Masking of an intrinsic isotope effect by commitment factors

1. The two-state model

Consider methane as the carbon source for a graphene channel layer on a model platinum film. A molecule from the gas is first trapped as an intact precursor. The precursor either desorbs or breaks one C–H bond, which gives a neighbouring pair of CH₃ and H on the surface. The pair either recombines to the precursor or separates for good:

gas → precursor (trapping rate f)
precursor → gas (rate constant d)
precursor ⇌ pair (k forward, r backward)
pair → separated fragments (rate constant s)

The trapping rate f counts molecules per area and time. The areal densities of precursor and pair are x and y. The premises are:

• All steps after trapping are first order, and f and the rate constants do not depend on x and y.
• The surface is in a steady state, and separated fragments do not return.
• CH₄ and CD₄ differ in k and r, but have the same d and s.
• H and D are not exchanged between molecules.

Subscripts H and D denote CH₄ and CD₄. Every isotope effect is written as light over heavy. With the equilibrium constant K = k/r of the dissociation step,

KIE_int = k_H/k_D, EIE = K_H/K_D. (1)

The backward step then has the isotope effect r_H/r_D = KIE_int/EIE.

Let R be the rate at which pairs separate, per area. The observed effect is defined per trapped molecule:

KIE_obs = (R/f)_H / (R/f)_D. (2)

This definition removes the mass dependence of the gas flux. For ideal gases at equal pressure and temperature, the flux onto a surface varies as m^(−1/2). With masses of 16.04 amu and 20.07 amu and equal trapping probabilities, f_H/f_D = (m_D/m_H)^(1/2) = 1.12. The ratio of the rates per area is KIE_obs times this factor.

2. Solution in closed form

The steady-state balances are

0 = f − (d + k)x + r y,
0 = k x − (r + s)y.

The second balance gives x = (r + s)y/k. The sum of the two gives f = d x + s y. Inserting x and dividing by R = s y yields

f/R = 1 + d/k + d/(sK). (3)

Each of the three terms responds to the isotope in its own way. On going from CH₄ to CD₄ the first term stays the same, the second is multiplied by KIE_int, and the third is multiplied by EIE. Equation (2) is the ratio of f/R for CD₄ to f/R for CH₄, so

KIE_obs = [1 + (d/k_H) KIE_int + (d/(sK_H)) EIE] / [1 + d/k_H + d/(sK_H)]. (4)

Now define the commitment factors with the rate constants of the light isotopologue:

c_f = k_H/d, c_r = r_H/s. (5)

The forward commitment c_f compares dissociation of the precursor with its escape backward to the gas. The reverse commitment c_r compares recombination of the pair with its escape forward to separated fragments. Multiplying numerator and denominator of (4) by c_f gives

KIE_obs = (KIE_int + c_f + c_r EIE) / (1 + c_f + c_r). (6)

The observed effect is a weighted mean of KIE_int, 1 and EIE. The weights are

w_int = 1/(1 + c_f + c_r), w_1 = c_f/(1 + c_f + c_r), w_eq = c_r/(1 + c_f + c_r).

They are positive and add up to 1, so KIE_obs lies between the smallest and the largest of the three values. By (3), the weight w_1 is also (R/f)_H, the probability that a trapped CH₄ molecule ends as separated fragments.

3. Numbers

Take the following assumed parameters at one fixed temperature: k_H = 4 × 10⁶ s⁻¹, r_H = 3 × 10⁶ s⁻¹, d = 2 × 10⁶ s⁻¹, s = 10⁶ s⁻¹, KIE_int = 4 and EIE = 1.6. They give k_D = 1.00 × 10⁶ s⁻¹ and r_D = 1.20 × 10⁶ s⁻¹. The three terms of (3) are

CH₄: f/R = 1 + 0.500 + 1.50 = 3.00
CD₄: f/R = 1 + 2.00 + 2.40 = 5.40

Their ratio is KIE_obs = 1.80. The commitment factors are c_f = 2.00 and c_r = 3.00, and (6) gives 1.80, in agreement with the direct ratio. The intrinsic effect enters with the weight 0.167, the value 1 with 0.333, and the equilibrium effect with 0.500.

The next table keeps k_H, r_H, KIE_int and EIE and changes the two escape constants. The fast and slow values are assumed as well: 2 × 10⁸ and 4 × 10⁴ s⁻¹ for d, and 3 × 10⁸ and 3 × 10⁴ s⁻¹ for s.

Case | d | s | c_f | c_r | (R/f)_H | KIE_obs
A | fast | fast | 0.0200 | 0.0100 | 0.0194 | 3.92
B | slow | fast | 100 | 0.0100 | 0.990 | 1.03
C | fast | slow | 0.0200 | 100 | 1.98 × 10⁻⁴ | 1.62

In case A both escapes outrun the dissociation step and its reverse, and KIE_obs falls short of KIE_int by 0.0816.

In case B the observed effect exceeds 1 by 0.0298, although every molecule that reacts has passed through the isotope-sensitive step. The reason is visible in the reaction probabilities, which are 0.990 for CH₄ and 0.961 for CD₄. The slower dissociation of CD₄ still outruns desorption, so trapping fixes the rate for both. An observed effect near 1 therefore does not prove that C–H cleavage is absent from the sequence.

In case C the observed effect exceeds EIE by 0.0236. The second balance gives y/x = K/(1 + s/r), so for s ≪ r the pair is in equilibrium with the precursor. Together with fast desorption, this leaves the isotope effect on K.

The observed effect rises from near 1 to a plateau as desorption becomes faster, and the plateau drops from near KIE_int to near EIE as separation becomes slower. The curves show KIE_obs from (6) against d for s = 3 × 10⁸, 10⁶ and 3 × 10⁴ s⁻¹, with k_H = 4 × 10⁶ s⁻¹, r_H = 3 × 10⁶ s⁻¹, KIE_int = 4 and EIE = 1.6 held fixed.

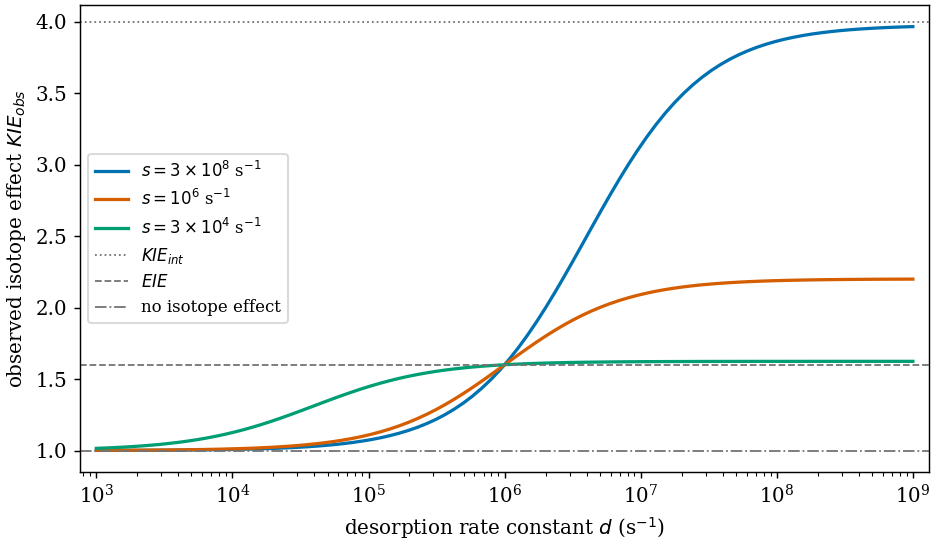

If both commitments grow without bound at a fixed ratio ρ = c_r/c_f, equation (6) tends to (1 + ρ EIE)/(1 + ρ). In that limit KIE_int drops out.

4. The weights as sensitivities of the rate

Equation (3) also gives the response of the CH₄ rate to small changes of k and K at fixed f, d and s:

(∂ln R/∂ln k)_K = w_int, (∂ln R/∂ln K)_k = w_eq. (7)

The first derivative is the degree of rate control of the dissociation step. To first order in the isotopic changes of ln k and ln K, therefore, ln KIE_obs = w_int ln KIE_int + w_eq ln EIE.

For finite changes the arithmetic mean (6) replaces this logarithmic one. With the parameters that opened Section 3, the logarithmic form gives 1.59, against 1.80 from (6). It cannot exceed (6), because a weighted geometric mean does not exceed the arithmetic mean with the same weights.

5. Comparison with the general linear sequence

Let the sequence now have N surface states with densities n₁, …, n_N. Molecules are trapped into state 1 at the rate f and desorb from it with the constant d. Step i joins states i and i + 1, with constants k_i forward and k_−i backward. State N is left irreversibly with the constant u. The sensitive step joins states m and m + 1, and its constants are again called k and r. All other constants are equal for the two isotopologues, and all steps before the sensitive one are reversible.

In the steady state the same net rate R passes through every step. Before the sensitive step this means

n₁ = (f − R)/d, n_(i+1) = (k_i n_i − R)/k_−i.

Each density is a constant proportional to f minus a positive constant times R. Hence n_m = A − R/B, where A/f and B do not depend on the isotope. After the sensitive step,

n_N = R/u, n_i = (R + k_−i n_(i+1))/k_i.

Each of these densities is a positive constant times R, so n_(m+1) = R/E, where E does not depend on the isotope. Inserting both results into R = k n_m − r n_(m+1) gives

AB/R = 1 + B/k + B/(EK). (8)

This is equation (3) with d replaced by B, s by E, and f by AB. Since AB is proportional to f with the same factor for both isotopologues, equation (6) follows again, now with

c_f = k_H/B, c_r = r_H/E. (9)

The two-state model is the case N = 2 and m = 1, where B = d, E = s and AB = f. It has one state on each side of the sensitive step, and its result has the same form as that of the longer sequence.

A four-state sequence shows how B and E are built. Let the trapped molecule first be mobile. It desorbs with d′, hops to a reactive site with h, and hops back with g. After dissociation the pair becomes a wider pair with s′. The wider pair closes again with v, or separates for good with u. The recursions give

B = g d′/(d′ + h), E = s′ u/(u + v), AB = f h/(d′ + h).

B is the rate constant for leaving the reactive site times the probability of then desorbing before the next return. E is the rate constant for widening times the probability of then separating before closing.

Assume d′ = 2 × 10⁶ s⁻¹, h = 6 × 10⁶ s⁻¹, g = 8 × 10⁶ s⁻¹, s′ = 4 × 10⁶ s⁻¹, v = 3 × 10⁶ s⁻¹ and u = 10⁶ s⁻¹, with k_H, r_H, KIE_int and EIE as before. Then B = 2.00 × 10⁶ s⁻¹ and E = 1.00 × 10⁶ s⁻¹, which equal the first values of d and s in Section 3. Solving the four balances directly for each isotopologue gives KIE_obs = 1.80, the same as in the two-state model. The reaction probability of a trapped CH₄ molecule is 0.250, against 0.333 there. The observed isotope effect thus does not distinguish the two sequences, whereas the reaction probability does.

6. Inversion and the choice of reference isotope

Solving (6) for the intrinsic effect gives

KIE_int = (1 + c_f + c_r) KIE_obs − c_f − c_r EIE. (10)

With the commitments and EIE fixed, an error in KIE_obs is multiplied by 1 + c_f + c_r. For the two-state parameters that opened Section 3 this factor is 6.00, and an error of 0.05 in KIE_obs becomes 0.300 in KIE_int.

The commitments in (6) and (10) belong to the light isotopologue. Those of CD₄ are

c_f,D = c_f/KIE_int, c_r,D = c_r EIE/KIE_int.

Exchanging the roles of the isotopologues inverts all three isotope effects, so in terms of the heavy commitments

1/KIE_obs = (1/KIE_int + c_f,D + c_r,D/EIE) / (1 + c_f,D + c_r,D). (11)

For the same parameters c_f,D = 0.500 and c_r,D = 1.20, and (11) returns KIE_obs = 1.80. Putting these heavy commitments into (6) by mistake would give 2.38, which is too large. Equations (6) and (11) describe the same rates, each with the commitments of its own reference isotopologue.